Write time of a floating-body cell under a constant impact-ionization current

1. Statement

A floating body of capacitance C, charged by a constant hole current G against a junction with saturation current Is and slope voltage u, has the time constant τ = Cu/(G + Is). Starting from zero bias with G > Is, it reaches its plateau after the time τ ln(G/Is). Taking τ itself as the write time is wrong by the factor ln(G/Is).

Premises. The cell is an n-channel FinFET whose p-type body has no contact. V is the body potential relative to the source, so that V > 0 biases the body–source junction forward. The elementary charge is q, Boltzmann's constant is k and the temperature is T. The results hold under four premises.

(a) The body is a single node with a constant capacitance C to terminals whose voltages stay fixed during the write pulse. Its charge is a continuous variable, and a number of holes means a charge divided by q.

(b) From t = 0 on, impact ionization delivers to the body a constant hole current G > 0 that is independent of V.

(c) The body loses holes through the junction current Is[exp(V/u) − 1] and through no other path. Here Is > 0 and u = nkT/q are constant, and n is the ideality factor.

(d) At t = 0, with the terminals at their write levels, the body voltage is V₀.

The charge balance of the body is then

C dV/dt = G − Is[exp(V/u) − 1].   (1)

Transient. The variable y = exp(−V/u), with initial value y₀ = exp(−V₀/u), relaxes exponentially:

y(t) = yₑ + (y₀ − yₑ) exp(−t/τ),   (2)

yₑ = Is/(G + Is),   τ = Cu/(G + Is).   (3)

The final body voltage, called the plateau, is

Vₑ = u ln(1 + G/Is).   (4)

Write time. A body that starts below Vₑ approaches it without reaching it in a finite time, so a write time needs a tolerance. Define t(δ) as the time at which V = Vₑ − δ, with 0 < δ < Vₑ − V₀. Then

t(δ) = τ ln[(exp((Vₑ − V₀)/u) − 1)/(exp(δ/u) − 1)].   (5)

By convention, the plateau counts as reached at the tolerance δ = u ln 2. For V₀ = 0 and G > Is, the write time with this tolerance is the plateau time

tₚ = τ ln(G/Is).   (6)

Setting. The model cell has C = 0.05 fF and G = 10 nA at T = 300 K, and it starts from V₀ = 0 unless another value is stated. The ideality factor n = 1.2 and the saturation current Is = 10⁻¹⁸ A are assumed parameters, and all numbers below belong to this model. They give u = 31.0 mV, G/Is = 1.00 × 10¹⁰, Vₑ = 714 mV and a tolerance u ln 2 = 21.5 mV. The time constant is τ = 0.155 ns and the plateau time is tₚ = 3.57 ns.

2. A wrong attempt

The following argument is wrong, and so is its answer. It seeks the length of the pulse that writes the model cell from V₀ = 0.

Line 1. With y = exp(−V/u), equation (1) becomes τ dy/dt = yₑ − y.

Line 2. The body starts at y₀ = 1, so y = yₑ + (1 − yₑ) exp(−t/τ).

Line 3. The final voltage is −u ln yₑ = 714 mV, and the time constant is τ = Cu/(G + Is) = 0.155 ns.

Line 4. Since y fixes V, the voltage settles as y does, V = Vₑ[1 − exp(−t/τ)], and the relaxation time τ is the write time.

Line 5 (wrong answer). The cell is written in 0.155 ns. By then the body has covered 63.2 % of its swing and stands at 452 mV. A pulse lengthened to 5τ = 0.776 ns leaves the body 4.81 mV below the plateau, inside the tolerance of 21.5 mV.

3. The symptom

The wrong answer stores more charge in the body than impact ionization has delivered.

The proof needs no solution of (1). At V = 0 the slope dV/dt equals G/C and is positive, so a body that starts from zero cannot pass to negative voltages. For V ≥ 0 the junction current is zero or positive, and (1) gives C dV/dt ≤ G. Integration from the start of the pulse yields

C V(t) ≤ Gt.   (7)

At t = τ the delivered charge is Gτ = Cu G/(G + Is), which is less than Cu. Hence V(τ) < u for any values of C, G and Is. In one time constant the body rises from zero by less than one slope voltage, however high its plateau lies.

In the model cell the charge delivered during τ amounts to 9.68 holes. The voltage of 452 mV claimed in line 5 requires 141 holes, and the plateau requires 223. The claim exceeds the supply by a factor of 14.6, even if the junction loses nothing.

The initial slope shows the same defect. The curve of line 4 starts with dV/dt = Vₑ/τ, for which the body would need the current

CVₑ/τ = (G + Is) ln(1 + G/Is) = 230 nA.

Equation (1) at V = 0 provides G = 10 nA.

A limit exposes the error without any numbers. Let Is tend to zero at fixed C, G and u. By (4) the plateau, and with it the charge CVₑ, grows without bound, while τ tends to the finite value Cu/G. If τ were the write time, a fixed current would deliver an arbitrarily large charge in a bounded time. A correct write time must therefore grow without bound as Is tends to zero, and (6) does so.

4. The faulty line

The fault is in line 4. Lines 1 to 3 agree with (2) to (4), and line 5 evaluates line 4 correctly.

Line 4 transfers a fraction of the swing from y to V. Such a transfer holds for variables related by a linear function, but V = −u ln y is logarithmic. For V₀ = 0 the fractions of the two swings covered at time t are

for y:   (1 − y)/(1 − yₑ) = 1 − exp(−t/τ),

for V:   V/Vₑ = (ln y)/(ln yₑ).

At t = τ the first is 63.2 % and the second is 4.34 %. Line 4 sets them equal.

The distance of the body from its plateau is the gap D = Vₑ − V. Since Vₑ = −u ln yₑ,

D = u ln(y/yₑ).   (8)

The gap depends on the ratio of y to yₑ. For a small gap, the remainder y − yₑ has to be small compared with yₑ, whereas line 4 compares it with its own initial value 1 − yₑ. In the model cell yₑ = 1.00 × 10⁻¹⁰. After one time constant y has fallen to 0.368, which is still 3.68 × 10⁹ times its final value.

The mended line 4 reads: the gap has closed to u ln 2 when y = 2yₑ, that is, when the remainder (1 − yₑ) exp(−t/τ) has fallen to yₑ. Because (1 − yₑ)/yₑ = G/Is, this takes ln(G/Is) time constants.

5. The mended derivation

Step 1. The equation for y is linear.

Differentiating y = exp(−V/u) gives dy/dt = −(y/u) dV/dt. With exp(V/u) = 1/y, the right side of (1) is G + Is − Is/y. Therefore

dy/dt = −[(G + Is)y − Is]/(Cu) = −(y − yₑ)/τ,   (9)

with yₑ and τ as in (3). No term has been dropped. By premises (a) to (c) the coefficients are constant, so y − yₑ decays as exp(−t/τ), which proves (2).

Step 2. The voltage tends to the plateau (4).

Equation (2) makes y a weighted mean of the positive numbers y₀ and yₑ, with weights exp(−t/τ) and 1 − exp(−t/τ). Thus y is positive for all t ≥ 0, and its logarithm exists:

V(t) = −u ln[yₑ + (y₀ − yₑ) exp(−t/τ)].   (10)

As t → ∞ the bracket tends to yₑ, and V tends to −u ln yₑ = u ln(1 + G/Is) for any V₀. This proves (4).

Step 3. The write time is (5).

Subtract yₑ from both sides of (2), divide by yₑ and use y/yₑ = exp(D/u) from (8). With the initial gap D₀ = Vₑ − V₀,

exp(D/u) − 1 = [exp(D₀/u) − 1] exp(−t/τ).   (11)

For D₀ > 0 the right side is positive and strictly decreasing, with limit zero. The gap therefore stays positive and passes once through each value δ between D₀ and zero. Setting D = δ and solving for t gives (5).

For V₀ = 0 the initial gap is Vₑ, and (4) gives exp(D₀/u) − 1 = G/Is. For δ = u ln 2 the denominator exp(δ/u) − 1 in (5) equals 1. Together these give (6). The condition δ < Vₑ becomes 2 < 1 + G/Is, which is the premise G > Is.

Step 4. The time constant τ governs small gaps.

By (4), Is exp(V/u) = (G + Is) exp(−D/u). Inserting this in (1), and using (G + Is)/C = u/τ, gives

dD/dt = −(u/τ)[1 − exp(−D/u)].   (12)

To first order in D/u this is dD/dt = −D/τ. A gap much smaller than u thus decays with the time constant τ, which is C divided by the differential conductance (G + Is)/u of the junction at the plateau. For any positive gap the bracket in (12) is less than 1, so the gap closes at a rate below u/τ.

The curve of line 4 has the gap Vₑ exp(−t/τ), which solves dD/dt = −D/τ. The wrong attempt therefore amounts to using the first-order form of (12) from the start of the pulse, where D/u = 23.0 in the model cell. Since 1 − exp(−x) < x for x > 0, the first-order form overstates the rate of charging at every positive gap.

Equation (12) also gives the write time without the variable y. Separation of variables makes t(δ) equal to τ/u times the integral of 1/[1 − exp(−D/u)] over D from δ to D₀. An antiderivative of this integrand is u ln[exp(D/u) − 1], and its values at the two limits reproduce (5).

Step 5. The transient is a ramp that bends into the plateau at tₚ.

For V₀ = 0 and G > Is, write G/Is = exp(tₚ/τ) in (11). Then

D = u ln[1 + exp((tₚ − t)/τ)],   (13)

and differentiation gives the current that charges the body:

C dV/dt = (G + Is)/[1 + exp((t − tₚ)/τ)].   (14)

This current equals G at t = 0 and has fallen to (G + Is)/2 at t = tₚ. The tolerance u ln 2 thus marks the moment at which the charging current is half of G + Is.

Define a broken line B(t) that equals Vₑ − u(tₚ − t)/τ for t < tₚ and Vₑ for t ≥ tₚ. Its rising part has the slope u/τ = (G + Is)/C. Applying the identity ln(1 + exp(x)) = x + ln(1 + exp(−x)) to (13) for t < tₚ, and using (13) as it stands for t ≥ tₚ, gives

B − V = u ln[1 + exp(−|t − tₚ|/τ)].   (15)

The body voltage lies below the broken line by at most u ln 2, and the difference is less than u exp(−|t − tₚ|/τ). Until it is within a few time constants of tₚ, the body therefore gains about u in each interval τ, a slope of 0.200 V/ns in the model cell.

For G > 9Is, equation (14) shows that the charging current falls from 9/10 to 1/10 of G + Is between tₚ − τ ln 9 and tₚ + τ ln 9. This interval lasts 2τ ln 9 = 0.682 ns. The time constant sets the width of the bend, and tₚ sets its position.

The body voltage (10) climbs along the bound Gt/C of (7) almost until tₚ = 3.57 ns, and only there bends into the plateau at 714 mV. The figure shows this for the model cell, starting from V₀ = 0, together with the wrong curve of line 4. That curve nears the plateau within a few time constants τ = 0.155 ns, far above what the delivered charge allows.

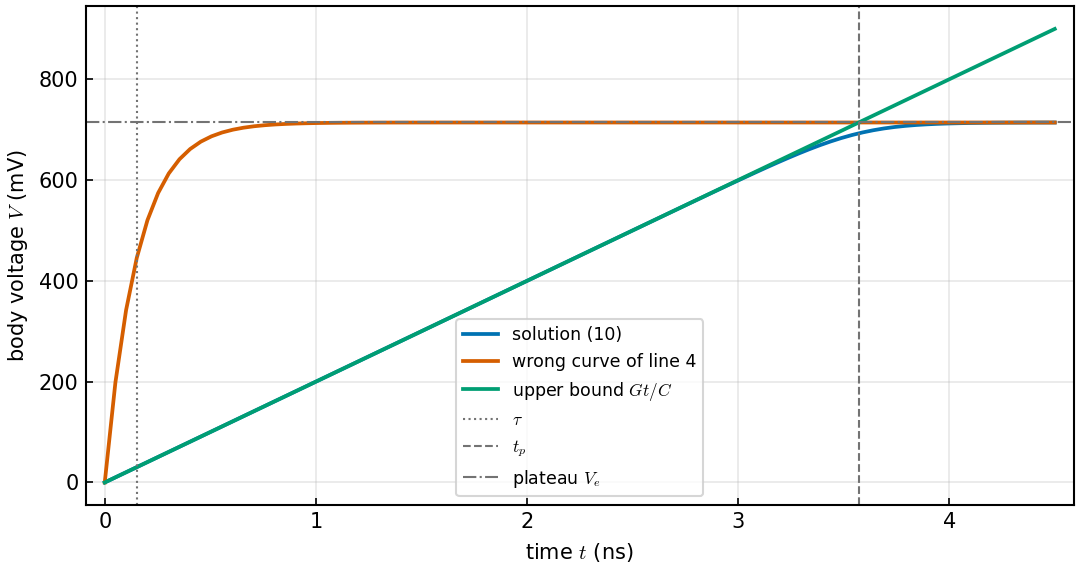

Step 6. The mended result passes the charge test.

At tₚ the body holds the charge C(Vₑ − u ln 2), and the source has delivered Gtₚ. With r = G/Is, the difference is

Gtₚ − C(Vₑ − u ln 2) = Cu[(r ln r)/(1 + r) − ln(1 + r) + ln 2].

By (1) this is the charge that has left through the junction. As r → ∞ the first two terms in the bracket cancel, and the loss tends to Cu ln 2. In the same limit Gtₚ − CVₑ tends to zero, so that tₚ approaches CVₑ/G, the time in which the source delivers the plateau charge.

In the model cell the source has delivered 222.9 holes by the time tₚ. Of these, 216.2 are stored and 6.7 have left through the junction, so (7) is satisfied.

6. Size of the error

The model cell needs tₚ = 3.57 ns to reach its plateau, against the 0.155 ns of the wrong attempt. The write time is underestimated by the factor ln(G/Is) = 23.0, or by 3.42 ns.

Voltage left by a short pulse. The table compares the wrong curve of line 4 with the solution (10) and with the upper bound Gt/C from (7).

t/τ | t (ns) | wrong V (mV) | V from (10) (mV) | Gt/C (mV)
1 | 0.155 | 452 | 31.0 | 31.0
3 | 0.465 | 679 | 93.1 | 93.1
5 | 0.776 | 710 | 155 | 155
10 | 1.55 | 714 | 310 | 310
20 | 3.10 | 714 | 619 | 620
23.0 | 3.57 | 714 | 693 | 714
25 | 3.88 | 714 | 710 | 776

The wrong curve exceeds the bound in each of the first five rows. A pulse of length τ leaves the body at 31.0 mV, which is 683 mV short of the plateau. The pulse of 5τ, which line 5 places inside the tolerance, reaches 21.7 % of the plateau voltage. By (7), raising the body to Vₑ − u ln 2 = 693 mV within 0.155 ns would take a hole current of at least 223 nA.

Dependence on the tolerance. For V₀ = 0, equations (5) and (6) combine to

t(δ) = tₚ − τ ln[exp(δ/u) − 1].   (16)

The first row of the next table uses δ = Vₑ/e, where e is the base of the natural logarithm. This is the level that line 5 claims for t = τ, so that row compares the two answers at the same voltage.

δ (mV) | t(δ) (ns) | t(δ)/τ
263 | 2.26 | 14.6
100 | 3.08 | 19.8
21.5 | 3.57 | 23.0
10 | 3.72 | 24.0
1 | 4.10 | 26.4

In every row the write time exceeds 10τ. To make τ the write time, one would have to accept a gap of 95.7 % of the whole swing.

Dependence on the assumed parameters. At fixed G and Is, both τ and tₚ are proportional to Cu, so the capacitance, the ideality factor and the temperature cancel from their ratio. The saturation current enters the ratio through a logarithm. The following table adds three further assumed values of Is.

Is (A) | Vₑ (mV) | τ (ns) | tₚ (ns) | tₚ/τ
10⁻²⁰ | 857 | 0.155 | 4.29 | 27.6
10⁻¹⁸ | 714 | 0.155 | 3.57 | 23.0
10⁻¹⁶ | 571 | 0.155 | 2.86 | 18.4
10⁻¹⁴ | 429 | 0.155 | 2.14 | 13.8

The time constant is the same in all rows to the figures shown. Each tenfold reduction of Is adds ln 10 = 2.30 to the error factor and 0.357 ns to the plateau time.

Dependence on the initial voltage. For G > Is, V₀ < 0 and δ = u ln 2, equation (5) can be rearranged to

t(δ) = tₚ + C|V₀|/(G + Is) + τ ln[1 + (Is/G)(1 − exp(V₀/u))].   (17)

The last term lies between 0 and τIs/G, and the middle term is the time needed to climb the extra voltage at the slope u/τ. An assumed start at V₀ = −0.3 V adds 1.50 ns, for a write time of 5.07 ns. The time constant does not contain V₀, so the error factor rises to 32.7.

With δ = u ln 2, equation (5) gives t(δ) = τ when exp(D₀/u) − 1 = e, that is, for the initial gap D₀ = u ln(1 + e). In the model cell, a pulse of length τ therefore completes the write if the body starts no more than 40.7 mV below the plateau, whereas a body at zero bias starts 714 mV below it.